# The third-moment sum rule of the electron gas: dropping the zero-temperature assumption

The third frequency moment of the density response of an electron gas is fixed by two equilibrium properties, the kinetic energy and the static structure factor. Taking these from the ground state assumes that the temperature is zero. We derive the sum rule for a thermal state, locate the step at which $T=0$ enters, and obtain the first correction to the long-wavelength form, which is of order $T^2$. We then evaluate it for a model of low-density jellium at $r_s$ = 20.

## Model and conventions

Jellium consists of $N$ electrons in a periodic box of volume $\Omega$, with a rigid, uniform positive background that cancels their charge. The electrons occupy one isotropic parabolic band of mass $m$. We write $e^2=q_e^2/(4\pi\varepsilon_0\varepsilon_r)$, where $q_e$ is the elementary charge and $\varepsilon_r$ a constant relative permittivity. The Hamiltonian is $H=K+U$, with

$$K=\sum_j\frac{p_j^2}{2m},\qquad U=\frac12\sum_{i\ne j}w(\mathbf r_{ij}),\qquad w(\mathbf r)=\frac1\Omega\sum_{\mathbf k\ne0}\frac{4\pi e^2}{k^2}e^{i\mathbf k\cdot\mathbf r}.\tag{1}$$

Here $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, and the background has removed the term $\mathbf k=0$. We take the equilibrium state to be a uniform, isotropic, spin-unpolarised fluid, and let $N\to\infty$ at fixed density $n=N/\Omega$.

The units of length and energy are $a_*=\hbar^2/(me^2)$ and $E_*=e^2/a_*$. The density parameter $r_s$ is the radius, in units of $a_*$, of a sphere that holds one electron on average. Then

$$n=\frac{3}{4\pi r_s^3a_*^3},\qquad k_F=\frac{(9\pi/4)^{1/3}}{r_sa_*},\qquad E_F=\frac{\hbar^2k_F^2}{2m}=k_BT_F.$$

The reduced temperature is $\theta=T/T_F$. The plasma frequency $\omega_p$ and the recoil frequency $\omega_q$ are defined by $\omega_p^2=4\pi ne^2/m$ and $\omega_q=\hbar q^2/2m$, so that $\hbar\omega_p=(3/r_s^3)^{1/2}E_*$.

A density wave is described by the operator $\rho_{\mathbf q}=\sum_je^{-i\mathbf q\cdot\mathbf r_j}$. Its mean square defines the static structure factor, $S(k)=\langle\rho_{\mathbf k}\rho_{\mathbf k}^\dagger\rangle/N$ for $k\ne0$. We assume that $S$ is bounded and that $S-1$ is integrable over $\mathbf k$. The kinetic and interaction energies per electron are $t=\langle K\rangle/N$ and $v=\langle U\rangle/N$, and Eq. (1) gives

$$v=2\pi e^2\int\frac{d^3k}{(2\pi)^3}\,\frac{S(k)-1}{k^2}.\tag{2}$$

A weak external potential energy $\phi\,e^{i(\mathbf q\cdot\mathbf r-\omega t')}$, with $t'$ the time, produces a density wave of amplitude $\chi(q,\omega)\phi$. This defines the response function $\chi$, whose frequency moments are

$$M_\ell=-\frac2\pi\int_0^\infty\omega^\ell\,\mathrm{Im}\,\chi(q,\omega)\,d\omega.\tag{3}$$

The power absorbed from the perturbation is proportional to $-\omega\,\mathrm{Im}\,\chi$. The ratio $M_3/M_1$ is therefore the mean square frequency of the absorption spectrum at wave number $q$.

## The sum rule at any temperature

### From the spectrum to a commutator

Let $|a\rangle$ be the eigenstates of $H$, with energies $E_a$ and probabilities $P_a=e^{-E_a/k_BT}/Z$, where $Z$ is the partition function. With $\omega_{ba}=(E_b-E_a)/\hbar$, the Kubo formula of first-order perturbation theory reads

$$\mathrm{Im}\,\chi=-\frac{\pi}{\hbar\Omega}\sum_{a,b}(P_a-P_b)\,|\langle b|\rho_{\mathbf q}^\dagger|a\rangle|^2\,\delta(\omega-\omega_{ba}).\tag{4}$$

The term in $P_a$ describes absorption and the term in $P_b$ stimulated emission. For odd $\ell$, the product $(P_a-P_b)\omega_{ba}^\ell$ is unchanged when $a$ and $b$ are exchanged. The exchange turns $\mathbf q$ into $-\mathbf q$ in the matrix element, which has no effect on the sum in an isotropic fluid. Twice the sum over positive frequencies thus equals the sum over all pairs:

$$M_\ell=\frac1{\hbar\Omega}\sum_{a,b}(P_a-P_b)\,\omega_{ba}^\ell\,|\langle b|\rho_{\mathbf q}^\dagger|a\rangle|^2.$$

For any operator $X$, inserting a complete set of eigenstates shows that

$$\langle[X,[H,X^\dagger]]\rangle=\hbar\sum_{a,b}(P_a-P_b)\,\omega_{ba}\,|\langle b|X^\dagger|a\rangle|^2.$$

The choice $X=\rho_{\mathbf q}$ gives the first moment. The choice $X=\dot\rho_{\mathbf q}=(i/\hbar)[H,\rho_{\mathbf q}]$ supplies two more powers of $\omega_{ba}$ and gives the third:

$$M_1=\frac{\langle[\rho_{\mathbf q},[H,\rho_{\mathbf q}^\dagger]]\rangle}{\hbar^2\Omega},\qquad M_3=\frac{\langle[\dot\rho_{\mathbf q},[H,\dot\rho_{\mathbf q}^\dagger]]\rangle}{\hbar^2\Omega}.\tag{5}$$

Take $\mathbf q$ along $z$. Since $U$ commutes with $\rho_{\mathbf q}$,

$$\dot\rho_{\mathbf q}=-\frac{iq}{m}\sum_je^{-iqz_j}\left(p_{jz}-\frac{\hbar q}{2}\right).$$

The remaining $H$ in Eq. (5) splits into $K$ and $U$, which we treat in turn.

### The kinetic part

The operators $K$, $\rho_{\mathbf q}$ and $\dot\rho_{\mathbf q}$ are sums of one-electron terms, so their double commutators can be evaluated one electron at a time. Changing an electron's momentum from $p_z$ to $p_z\pm\hbar q$ changes its kinetic energy by $\hbar\omega_\pm$, where $\omega_\pm=\omega_q\pm qp_z/m$. The double commutators are diagonal in momentum, with the value $\hbar(\omega_+^\ell+\omega_-^\ell)$ for each electron.

For $\ell=1$ we have $\omega_++\omega_-=2\omega_q$, and hence $M_1=nq^2/m$ at every temperature. For $\ell=3$,

$$\omega_+^3+\omega_-^3=2\omega_q\left(\omega_q^2+\frac{3q^2p_z^2}{m^2}\right).$$

Isotropy gives $\langle p_z^2\rangle=2mt/3$, so the kinetic part of the third moment is

$$M_3^K=\frac{nq^2}{m}\left(\omega_q^2+\frac{4\omega_qt}{\hbar}\right).\tag{6}$$

### The interaction part

Each commutator of $\dot\rho_{\mathbf q}$ with a function of the positions differentiates that function once. With $\partial_j=\partial/\partial z_j$,

$$[\dot\rho_{\mathbf q},[U,\dot\rho_{\mathbf q}^\dagger]]=\frac{\hbar^2q^2}{m^2}\sum_{i,j}e^{-iqz_i}\partial_i\left(e^{iqz_j}\partial_jU\right)=\frac{\hbar^2q^2}{m^2}\sum_{i\ne j}(1-\cos qz_{ij})\,\partial_z^2w(\mathbf r_{ij}).$$

The term in which the derivative acts on the exponential has dropped out, because it is proportional to the total internal force, which is zero.

Now insert the Fourier series of $w$. The second derivative turns each coefficient into $-4\pi e^2k_z^2/k^2$, and the cosine shifts $\mathbf k$ by $\pm\mathbf q$, with equal contributions from the two shifts. The average of $\sum_{i\ne j}e^{i\mathbf k\cdot\mathbf r_{ij}}$ is $N[S(k)-1]$ for nonzero $\mathbf k$ and $N(N-1)$ for $\mathbf k=0$. The terms whose shifted wave vector vanishes contribute $(nq^2/m)\,\omega_p^2$ to $M_3$, and the others contribute differences of structure factors. Adding Eq. (6) gives the third-moment sum rule,

$$\boxed{M_3=\frac{nq^2}{m}\left[\omega_q^2+\frac{4\omega_qt}{\hbar}+\omega_p^2\bigl(1-I(q)\bigr)\right]}\tag{7}$$

with

$$I(q)=-\frac1N\sum_{\mathbf k\ne0,\mathbf q}\frac{(\mathbf k\cdot\mathbf q)^2}{k^2q^2}\bigl[S(|\mathbf q-\mathbf k|)-S(k)\bigr].\tag{8}$$

### Long wavelengths

Replace $S$ by $S-1$ in both terms of Eq. (8), turn the sum into an integral, and shift $\mathbf k$ by $\mathbf q$ in the first term. With $x=q/k$ and $c$ the cosine of the angle between $\mathbf k$ and $\mathbf q$,

$$I(q)=-\frac1n\int\frac{d^3k}{(2\pi)^3}\,[S(k)-1]\left[\frac{(c+x)^2}{1+2cx+x^2}-c^2\right].$$

For small $x$ the last bracket is $2c(1-c^2)x+(1-c^2)(1-4c^2)x^2+\dots$. The term in $x$ averages to zero over angles, and the term in $x^2$ averages to $2x^2/15$. The region where $k$ is comparable to $q$ or smaller contributes at most at order $q^3$, because $S$ is bounded. The integral that remains is the one in Eq. (2), so $\omega_p^2I(q)=-(4/15)\,q^2v/m$ to leading order. Through order $q^2$, therefore,

$$\frac{M_3}{M_1}=\omega_p^2+\frac{q^2}{m}\,C,\qquad C=2t+\frac4{15}\,v.\tag{9}$$

We call the energy $C$ the dispersion coefficient. Its sign decides whether the mean square frequency initially rises or falls with $q$.

## Where zero temperature enters

No step so far has required the probabilities $P_a$ to be concentrated in the ground state. Equations (7) to (9) thus keep their form at nonzero temperature, with $t$, $v$ and $S$ read as thermal averages. At fixed density, $\omega_p$ and $\omega_q$ do not depend on $T$. The assumption $T=0$ enters when the averages are evaluated, and at order $q^2$ its whole effect lies in $C$.

To find $t$ and $v$ separately, we use the free energy per electron, $f(r_s,T)=-(k_BT/N)\ln Z$. The internal energy per electron is $u=f-T\,\partial f/\partial T$, and it equals $t+v$.

A second relation follows from changing the size of the box at fixed $N$. In coordinates scaled to the box, $K$ is proportional to $r_s^{-2}$ and $U$ to $r_s^{-1}$. Differentiating $\ln Z$ at fixed temperature gives $N\,\partial f/\partial r_s=\langle\partial H/\partial r_s\rangle$, and hence the virial theorem $r_s\,\partial f/\partial r_s=-2t-v$. Solving the two relations gives

$$t=-u-r_s\frac{\partial f}{\partial r_s},\qquad v=2u+r_s\frac{\partial f}{\partial r_s}.\tag{10}$$

The dispersion coefficient is then

$$C=-\frac{22}{15}\,u-\frac{26}{15}\,r_s\frac{\partial f}{\partial r_s}.\tag{11}$$

At $T=0$ both $f$ and $u$ equal the ground-state energy per electron, $u_0(r_s)$, so that

$$C_0=-\frac{22}{15}\,u_0-\frac{26}{15}\,r_s\frac{du_0}{dr_s}.\tag{12}$$

The step from Eq. (11) to Eq. (12) is where the assumption is used. It discards the thermal excitation energy in $u$, and it discards the entropy that distinguishes $f$ from $u$.

## The first thermal correction

### Entropy of the fluid

We add the premise that the gas is a normal Fermi liquid at $\theta\ll1$. By Landau's theory, its entropy to leading order in $T$ is then that of independent fermionic quasiparticles near the Fermi surface. Their energy, measured from the chemical potential, is $\xi=\hbar^2k_F(k-k_F)/m^*$. The quasiparticle mass $m^*$ includes the effect of the electron–electron interaction, so it differs from the band mass $m$ and can depend on $r_s$.

The number of states per electron below wave number $k$ is $(k/k_F)^3$. The density of states per electron at the Fermi surface is therefore $g=3m^*/(\hbar^2k_F^2)$. A state with $y=\xi/k_BT$ has occupation $1/(e^y+1)$ and entropy $k_B\sigma(y)$, where

$$\sigma(y)=\ln(1+e^{-y})+\frac{y}{e^y+1},\qquad\int_{-\infty}^{\infty}\sigma(y)\,dy=\frac{\pi^2}{3}.$$

Summing over the states gives the entropy per electron,

$$s=\frac{\pi^2}{3}\,g\,k_B^2T=\gamma T,\qquad\gamma=\frac{\pi^2}{2}\,\frac{m^*}{m}\,\frac{k_B^2}{E_F}.\tag{13}$$

Let $\delta$ denote the change from the ground-state value at fixed density, to order $T^2$. Integrating $s=-\partial f/\partial T$ gives $\delta f=-\gamma T^2/2$, and $u=f+Ts$ gives $\delta u=+\gamma T^2/2$. The free energy falls by the same amount as the internal energy rises.

### Kinetic and interaction shares

Equation (10) needs the density derivative of $\delta f$. We assume that the low-temperature expansion can be differentiated term by term, and define

$$\lambda=\frac{d\ln m^*}{d\ln r_s}.$$

Because $E_F$ is proportional to $r_s^{-2}$, Eq. (13) gives $r_s\,d\gamma/dr_s=(2+\lambda)\gamma$. Substitution in Eq. (10) yields

$$\delta t=\frac{1+\lambda}{2}\,\gamma T^2,\qquad\delta v=-\frac{\lambda}{2}\,\gamma T^2.\tag{14}$$

These two changes add up to $\delta u$. If $m^*$ is independent of density, all the added energy is kinetic at this order. If $\lambda$ is positive, heating makes the interaction energy more negative, and the kinetic energy rises by more than the total.

Inserting Eq. (14) in Eq. (9) gives the first correction to the dispersion coefficient:

$$\boxed{\delta C=\left(1+\frac{13}{15}\lambda\right)\gamma T^2=\frac{\pi^2}{2}\,\frac{m^*}{m}\left(1+\frac{13}{15}\lambda\right)\theta^2E_F}\tag{15}$$

The bracket of the sum rule changes by $q^2\,\delta C/m$ at long wavelengths. The change is positive when $\lambda>-15/13$.

The distinction between $f$ and $u$ matters for this sign. Putting the thermal internal energy in place of $u_0$ in Eq. (12) would give the change $-(37+13\lambda)\gamma T^2/15$. For $\lambda>-15/13$ that expression is negative, opposite to the result in Eq. (15).

### A check on the ideal gas

Without interaction, $v=0$, $m^*=m$ and $\lambda=0$, and Eq. (15) reduces to $\delta C=\pi^2\theta^2E_F/2$. The kinetic energy of this gas also follows at any temperature from the Fermi–Dirac integrals

$$F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{y^j\,dy}{e^{y-\eta}+1},$$

where $\eta$ is the chemical potential divided by $k_BT$. The fixed density determines $\eta$ through $F_{1/2}(\eta)=4/(3\sqrt\pi\,\theta^{3/2})$, and then $t=\tfrac32k_BT\,F_{3/2}/F_{1/2}$.

The full thermal change of $C$ in the ideal gas is $2(t-\tfrac35E_F)$. Its ratio to the $T^2$ term is 0.996 at $\theta$ = 0.05 and 0.984 at $\theta$ = 0.1.

## Size of the correction at low density

### The ground-state coefficient

By Eq. (12), a ground-state energy curve, such as a Monte Carlo curve, enters $C_0$ through its value and its slope at the working density. Here we use the model curve

$$u_0=\frac35E_F-\frac{3}{4\pi}e^2k_F-\frac{A\,E_*}{r_s+B}.\tag{16}$$

The first two terms are the kinetic and exchange energies of the filled Fermi sphere. The third represents the correlation energy, with the assumed parameters $A$ = 0.32 and $B$ = 8. The numbers that follow are results of this model and are not Monte Carlo data.

Applying Eq. (10) at $T=0$ gives

$$t_0=\frac35E_F+\frac{AB\,E_*}{(r_s+B)^2},\qquad v_0=-\frac{3}{4\pi}e^2k_F-\frac{A(r_s+2B)\,E_*}{(r_s+B)^2}.\tag{17}$$

At $r_s$ = 20, the Fermi energy is 0.00460 $E_*$ and the plasma energy $\hbar\omega_p$ is 4.21 $E_F$. The ground-state averages and their contributions to Eq. (9) are as follows.

| Quantity | In units of $10^{-3}E_*$ | In units of $E_F$ |
|---|---|---|
| $t_0$ | 6.03 | 1.31 |
| $v_0$ | −37.6 | −8.17 |
| $2t_0$ | 12.1 | 2.62 |
| $4v_0/15$ | −10.0 | −2.18 |
| $C_0$ | 2.03 | 0.441 |

The kinetic and interaction contributions have opposite signs, and their sum $C_0$ is less than a fifth of $2t_0$. Without the correlation term, $C_0$ would be −0.127 $E_F$. In this model, correlation therefore changes the dispersion coefficient from negative to positive.

### The thermal change

The correction needs two further parameters, for which we assume $m^*/m$ = 1.2 and $\lambda$ = 0.2. Equations (14) and (15) then give the following changes, in units of $\theta^2E_F$: 3.55 for $\delta t$, −0.592 for $\delta v$ and 6.95 for $\delta C$. The relative correction $\delta C/C_0$ is 15.8 $\theta^2$.

To compare the correction with the whole bracket of the sum rule, we divide it by the leading term $\omega_p^2$:

$$\Delta=\frac{q^2\,\delta C}{m\,\omega_p^2}=2\left(\frac{q}{k_F}\right)^2\frac{E_F\,\delta C}{(\hbar\omega_p)^2}.$$

The table lists the $T^2$ terms, with $\Delta$ evaluated at $q/k_F$ = 0.1.

| $\theta$ | $\delta t/t_0$ (%) | $\delta v/\lvert v_0\rvert$ (%) | $\delta C/C_0$ (%) | $\Delta$ |
|---|---|---|---|---|
| 0.02 | 0.109 | −0.00290 | 0.631 | 3.14 × 10⁻⁶ |
| 0.05 | 0.678 | −0.0181 | 3.94 | 1.96 × 10⁻⁵ |
| 0.1 | 2.71 | −0.0725 | 15.8 | 7.85 × 10⁻⁵ |

The relative change of $C$ is 5.81 times that of the kinetic energy. This amplification comes from the cancellation in $C_0$, which has no counterpart of similar strength in $\delta C$. The interaction term cancels 83.2 % of the kinetic term in the ground state, but 2.22 % of it in the thermal change.

The size of the error made by assuming $T=0$ thus depends on the quantity wanted. In the last row, the dispersion coefficient changes by more than a tenth, while the corresponding change of the bracket is less than $10^{-4}$ of $\omega_p^2$.

### Dependence on the assumed parameters

At $\theta$ = 0.05, the parameters above give a relative correction of 3.94 %. With $m^*=m$ and $\lambda=0$ it becomes 2.80 %. With a second assumed pair, $m^*/m$ = 0.8 and $\lambda$ = −0.2, it becomes 1.85 %. The correction is positive in all three cases, and the largest value is about twice the smallest.

The thermal term can also be compared with an uncertainty in the energy curve. Since $C_0$ is linear in $A$, raising the correlation energy's magnitude by 1 % at all densities raises $C_0$ by 1.29 %. With the first parameter pair, the thermal correction equals this shift at $\theta$ = 0.0286. Below that temperature, such an error in the correlation energy affects $C$ more than the $T^2$ term does.

The plot below shows the $T^2$ term $\delta C/C_0$ against $\theta$ at $r_s$ = 20 for the three choices of $m^*$ and $\lambda$, together with the much smaller $\delta t/t_0$ for the first pair. The horizontal line marks the shift of 1.29 % from the correlation energy. The thermal correction crosses it at $\theta$ = 0.0286 for the first pair, at 0.0339 for $m^*=m$ and $\lambda=0$, and at 0.0417 for the second pair.

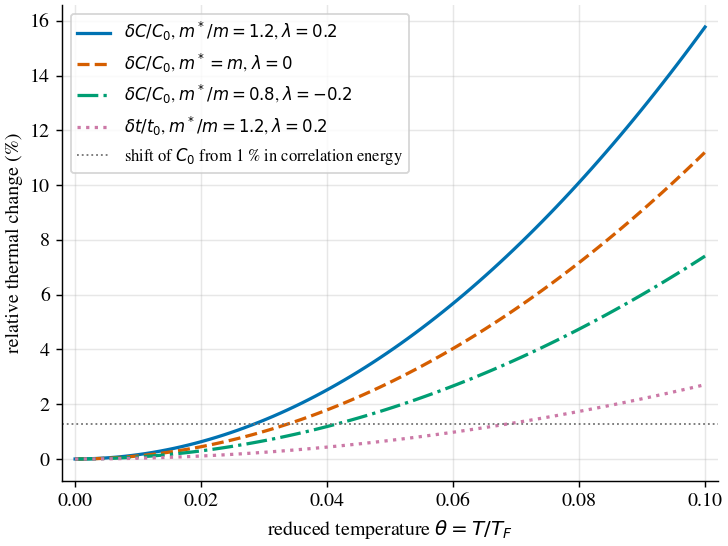

### Temperatures in kelvin

In units of $a_*$ and $E_*$, the Hamiltonian of Eq. (1) contains neither $m$ nor $\varepsilon_r$. The dimensionless results therefore hold for any band mass and permittivity at the same $r_s$ and $\theta$.

We convert them for two systems. The first is jellium with the free-electron mass $m_e$ and $\varepsilon_r=1$. The second is a model semiconductor with one valley, donor charge spread into a uniform background, and the assumed values $m/m_e$ = 0.5 and $\varepsilon_r$ = 10. Both have $r_s$ = 20 and the first pair of quasiparticle parameters.

| Quantity | Free-electron jellium | Model semiconductor |
|---|---|---|
| $a_*$ (nm) | 0.0529 | 1.06 |
| $E_*$ (eV) | 27.2 | 0.136 |
| $n$ (cm⁻³) | 2.01 × 10²⁰ | 2.52 × 10¹⁶ |
| $\hbar\omega_p$ (meV) | 527 | 2.63 |
| $T_F$ (K) | 1450 | 7.27 |

The $T^2$ term reaches 1 % of $C_0$ at $\theta$ = 0.0252. This corresponds to 36.6 K in free-electron jellium and to 0.183 K in the model semiconductor.

At 77 K, free-electron jellium has $\theta$ = 0.0530, and Eq. (15) raises its dispersion coefficient by 4.42 %. At the same temperature the model semiconductor has $\theta$ = 10.6, which violates the premise $\theta\ll1$ of Eq. (15). Equations (7) to (11) rest on the Hamiltonian (1) and on a uniform, isotropic equilibrium state, without the Fermi-liquid premise. They still apply to that system, with $C$ obtained from Eq. (11) and the free energy at the working temperature.